PASS-FAIL YIELD WITH ONE THRESHOLD PARAMETER: THE KOKSMA-HLAWKA BOUND, ITS LIMITS AND SCALING
Solution key

PREMISES AND CONVENTIONS

A model transistor has a Gaussian threshold voltage of assumed mean μ = 400 mV and assumed standard deviation σ = 20 mV. It passes if its threshold voltage lies below the limit V_lim = 460 mV. The yield is Y and the failure probability is q = 1 − Y.

Φ is the standard normal distribution function and φ(z) = exp(−z²/2)/√(2π) is its density. A sample point u in (0,1) stands for the voltage μ + σΦ⁻¹(u).

For points u₁, …, uₙ the equal-weight average is Q(f) = (1/n) Σ f(uᵢ), and the integral of f over the unit interval is I(f). A(t) counts the points with uᵢ < t. The star discrepancy D* is the supremum of |A(t)/n − t| over 0 ≤ t ≤ 1. In d dimensions, [0,t) becomes a box with one corner at the origin, and t becomes the volume of that box.

V(f) is the Hardy-Krause variation anchored at (1,…,1): the sum of the Vitali variations of f on all faces of dimension one or more that contain this corner. For d = 1 it is the total variation. The Koksma-Hlawka theorem states, for finite V(f),

  |Q(f) − I(f)| ≤ V(f) D*.

QUESTION 1. Reduce the problem to dimensionless parameters.

Solution. The voltages μ, σ and V_lim enter the pass condition μ + σΦ⁻¹(u) < V_lim. Subtracting μ and dividing by σ leaves

  Φ⁻¹(u) < z,  z = (V_lim − μ)/σ.

The condition is therefore u < Y with Y = Φ(z). For a fixed rule of placing points, the yield error depends on the margin z and the sample size n alone. Here z = 3 and q = 0.00135.

QUESTION 2. Derive the bound in one dimension and apply it to the pass-fail function.

Solution. Let f have a continuous derivative on [0,1]. Then

  f(uᵢ) = f(1) − ∫₀¹ f′(t) 1[uᵢ < t] dt.

Averaging over i replaces the bracket by A(t)/n. Integrating over a uniform u instead replaces it by t. The difference is

  Q(f) − I(f) = −∫₀¹ f′(t) [A(t)/n − t] dt.

The bracket is at most D* in magnitude and ∫|f′|dt = V(f), which gives the bound.

The pass-fail function f(u) = 1[u < Y] has one unit jump, so V = 1 for 0 < Y < 1. Its error is A(Y)/n − Y, which the definition of D* bounds directly. One threshold parameter thus gives a finite variation despite the discontinuity, and this variation does not depend on z.

Now take the midpoints uᵢ = (2i − 1)/(2n). Between neighbouring points A(t)/n − t falls linearly from 1/(2n) to −1/(2n), and in the two end intervals its magnitude is no larger. Hence

  D* = 1/(2n).

No set of n points does better: A(t)/n jumps by at least 1/n at a sample point, so one of the two sides of the jump has a magnitude of at least 1/(2n).

QUESTION 3. Find the regimes in n at fixed q, and compare with independent random sampling.

Solution. The number of passing midpoints is the integer nearest to nY. The number of failing midpoints is therefore the integer nearest to nq, and the estimate of q is q rounded to a multiple of 1/n.

Small nq. For nq < 1/2 no midpoint fails. The estimate is zero and its error is −q, a relative error of −1.

Large nq. The relative error is at most 1/(2nq), and it falls as 1/n. The crossover between the two regimes is nq = 1/2, where this relative bound equals 1. It lies at n = 370.

For n independent uniform points the failure count is binomial, so the root-mean-square error is √(q(1 − q)/n). The midpoint bound equals it at

  n_c = 1/[4q(1 − q)] = (1/4q)(1 + q + q² + …).

Here n_c = 185. Below n_c the guaranteed bound is larger than the random rms error, and above n_c it is smaller. The bound is a worst case over the position of the threshold. For nq < 1/2 and q < 1/2 the midpoint error has magnitude q, and q² < q(1 − q)/n because nq < 1 − q. The midpoint error is then below the random rms error even where its bound is not.

The midpoint error touches its bound at nq = 1/2 and again at nq = 3/2, and it stays below the random rms error throughout the range shown. The midpoint error, its bound and the random rms error are plotted against n as magnitudes relative to q, at the fixed margin z = 3. The bound itself lies below the random rms error only above n_c = 185.

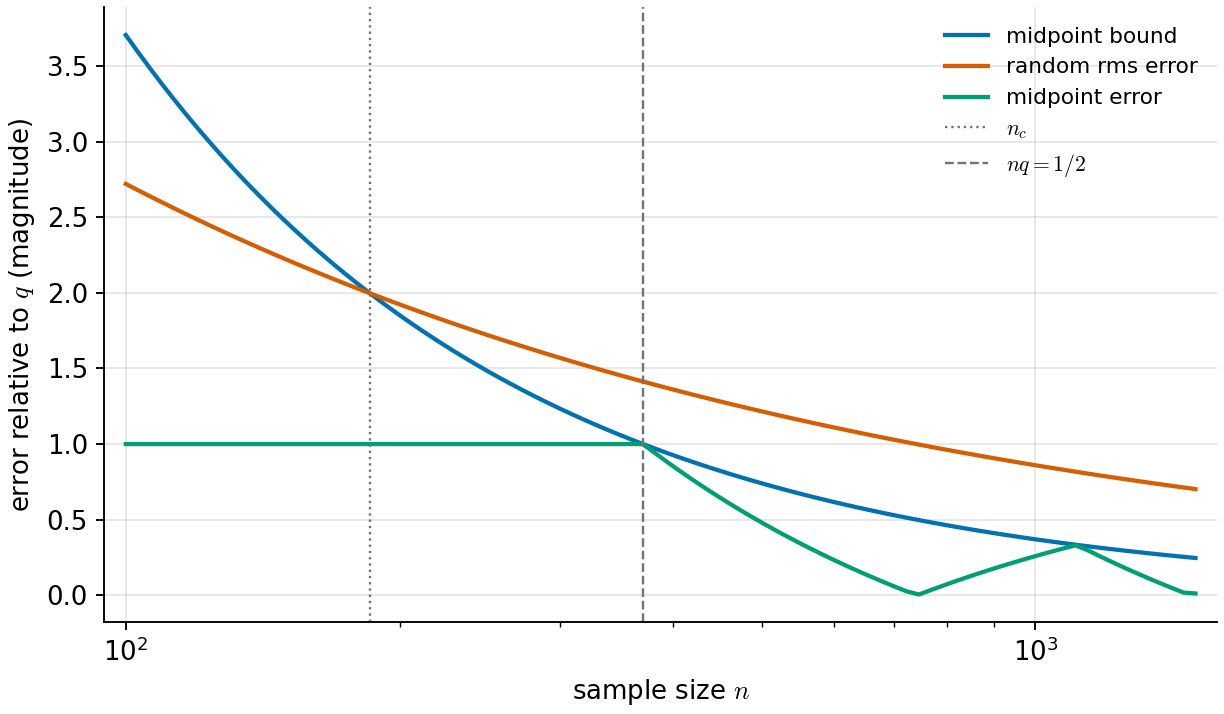

Values for the model (error = estimate of q minus q):

n | nq | estimate of q | error | bound 1/(2n) | random rms
100 | 0.135 | 0 | −0.00135 | 0.00500 | 0.00367
4000 | 5.40 | 0.00125 | −9.99 × 10⁻⁵ | 1.25 × 10⁻⁴ | 5.81 × 10⁻⁴
100000 | 135 | 0.00135 | 1.02 × 10⁻⁷ | 5.00 × 10⁻⁶ | 1.16 × 10⁻⁴

Sample size for a relative error ε in q. The midpoint guarantee needs n ≥ 1/(2εq). A random relative rms error of ε needs n = (1 − q)/(ε²q). Their ratio is

  n_random/n_midpoint = 2(1 − q)/ε.

Both sizes grow as 1/q for rare failures, while their ratio tends to 2/ε. For ε = 10 percent the sizes are 3700 for midpoints and 7.40 × 10⁴ for random points.

QUESTION 4. Find the regimes in the margin z, with leading corrections.

Solution. Small z. Since φ′(0) = 0 and φ″(0) = −φ(0), integrating the density from 0 to z gives

  q = 1/2 − z/√(2π) + z³/(6√(2π)) − …

With 4q(1 − q) = 1 − (1 − 2q)² and 1 − 2q = 2z/√(2π) + …, the crossover size is

  n_c = 1 + 2z²/π + …

Large z. Integrating by parts twice, with φ′(t) = −tφ(t), gives

  q = φ(z)/z − φ(z)/z³ + 3∫_z^∞ φ(t)/t⁴ dt.

The last integral is positive. Stopping after the first integration by parts leaves a negative remainder. Therefore

  (φ(z)/z)(1 − 1/z²) < q < φ(z)/z.

Inverting to the same order gives

  n_c ≈ (z/4φ(z))(1 + 1/z²) = (√(2π)/4) z exp(z²/2)(1 + 1/z²).

The required sample thus grows as z exp(z²/2).

Crossover. The linear term of the small-z form cancels its leading 1/2 at z = √(π/2) = 1.25. The correction of the large-z form cancels its leading term at z = 1. The change of regime therefore lies at z of order one.

At z = 3 the lower and upper limits on q are 0.00131 and 0.00148, with q = 0.00135 between them. The leading form of n_c is 169, the corrected form is 188, and the full formula gives 185.

QUESTION 5. Express the yield bound as a shift of the voltage limit.

Solution. Let x be the increase of z that raises the yield by 1/(2n). Expanding Φ about z with φ′ = −zφ gives

  1/(2n) = φ(z)(x − zx²/2 + …).

With a = 1/(2nφ(z)), inversion gives

  x = a + za²/2 + …,  δV = σx.

For large n the voltage resolution is thus σ/(2nφ(z)), proportional to σ and to 1/n. The correction equals the leading term at za/2 = 1, that is at n = z/(4φ(z)). This is the leading large-z form of n_c from Question 4: for large margins, one sample size marks both the end of the linear voltage scale and the crossover with random sampling.

For n = 4000 the leading shift is 0.564 mV, and the corrected shift is 0.588 mV.

QUESTION 6. Replace the hard limit by a ramp of width w in u and find the new scaling.

Solution. Let f fall linearly from 1 to 0 between u = Y − w/2 and u = Y + w/2, with both ends inside [0,1]. By symmetry I(f) = Y. The variation is still V = 1, so the Koksma-Hlawka bound remains 1/(2n).

The midpoints give a second bound. Write h = 1/n and (y)₊ for the larger of y and 0. Then

  f(u) = 1 − [(u − Y + w/2)₊ − (u − Y − w/2)₊]/w.

The midpoint rule integrates a straight line over a cell without error, so an error arises in the cell that holds a kink. For a kink at distance s from the centre of its cell, the average minus the integral of (u − kink)₊ is

  −(h/2 − s)²/2,

whichever side of the centre the kink lies on. This number lies between −h²/8 and 0. The two kinks enter f with opposite signs, hence

  |Q(f) − Y| ≤ 1/(8n²w).

Equality is reached when one kink sits on a sample point and the other on a cell edge.

Narrow ramp or small n. For n < 1/(4w) the hard-limit bound 1/(2n) is the smaller of the two.
Wide ramp or large n. For n > 1/(4w) the bound 1/(8n²w) is smaller, and the scaling changes from 1/n to 1/n².
Crossover. The two bounds meet at n = 1/(4w).

For an assumed ramp width w = 0.001 the crossover is n = 250. At n = 4000 the hard-limit bound is 1.25 × 10⁻⁴ and the ramp bound is 7.81 × 10⁻⁶.

QUESTION 7. Extend the scaling to several parameters, for axis-parallel and for oblique limits.

Solution. (a) Separate limits. Let d independent parameters pass if uⱼ < Yⱼ for every j, with 0 < Yⱼ < 1. The function vanishes wherever some uⱼ = 1, so the lower-dimensional faces contribute nothing. The full-dimensional part has one corner jump, and V = 1. The error is at most D*.

(b) Growth with dimension. The first n ≥ 2 points of a Halton sequence with pairwise coprime bases satisfy D* ≤ C(ln n)ᵏ/n with k = d. The corresponding finite Hammersley sets satisfy such a bound with k = d − 1. Here C depends on the construction and on d, but not on n. A performance mean whose integrand has continuous mixed partial derivatives on the closed cube has finite V, so its error has the same order.

Set C = 1, V = 1 and a random standard deviation of 1, all assumed. With L = ln n, the ratio of this bound to the random error n^(−1/2) is Lᵏexp(−L/2). It rises up to L = 2k and falls beyond. It equals 1 where L = 2k ln L. The minimum of L − 2k ln L is 2k(1 − ln 2k), which is positive for k = 1 and negative for k ≥ 2. For k = 1 the bound is therefore below the random error at every n > 1. For k ≥ 2 it stays below from the larger root onward:

k | n at the peak of the ratio | n at the last crossover
2 | 54.6 | 5500
3 | 403 | 2.41 × 10⁷
4 | 2980 | 2.15 × 10¹¹

For large k put y = ln L at the larger root, so that y = ln 2k + ln y. Iteration gives y = ln 2k + ln ln 2k + …, and L grows as 2k(ln 2k + ln ln 2k).

(c) An oblique limit. Two independent transistors of the model pass as a pair if the sum of their threshold voltages lies below 2μ. This means Φ⁻¹(u) + Φ⁻¹(v) < 0. Since −Φ⁻¹(v) = Φ⁻¹(1 − v), the pass region is u + v < 1, with yield 1/2.

Divide the square into m × m equal cells and form the alternating corner sum of f in each. With i and j counting cells from 0, the sum is +1 in the m cells with i + j = m − 1, −1 in the m − 1 cells with i + j = m − 2, and 0 elsewhere. The absolute values add up to

  2m − 1.

This grows without limit as m increases, so V is infinite and the Koksma-Hlawka theorem gives no finite bound.

(d) A finite bound for the oblique limit. Enclose the triangle between two staircases of m vertical strips. Their areas are 1/2 − 1/(2m) and 1/2 + 1/(2m). Each strip is a difference of two boxes with a corner at the origin, so its point fraction differs from its area by at most 2D*. Summing over the strips gives

  |Q(f) − 1/2| ≤ 1/(2m) + 2mD*.

For continuous m the minimum lies at m = 1/(2√D*) and equals 2√D*. Rounding m up to an integer adds at most 2D*:

  |Q(f) − 1/2| ≤ 2√D* + 2D*.

Small D*. The leading term is 2√D*, and the relative correction is √D*. With D* ≤ C(ln n)²/n the error has order (ln n)/√n. The average therefore converges to the yield although V is infinite.
Large D*. The error cannot exceed 1/2, because Q lies between 0 and 1. The bound improves on this for D* < (3 − 2√2)/4 = 0.0429.

SUMMARY OF CROSSOVERS

First failing midpoint: nq = 1/2.
Midpoint bound against random rms error: n = 1/[4q(1 − q)].
Small against large margin: z between 1 and √(π/2).
Hard against ramped limit: n = 1/(4w).
Oblique limit in two dimensions: D* = (3 − 2√2)/4.

For the single threshold at n = 4000, the Koksma-Hlawka bound on the yield error is 1.25 × 10⁻⁴. The midpoint error has magnitude 9.99 × 10⁻⁵, and the random rms error is 5.81 × 10⁻⁴.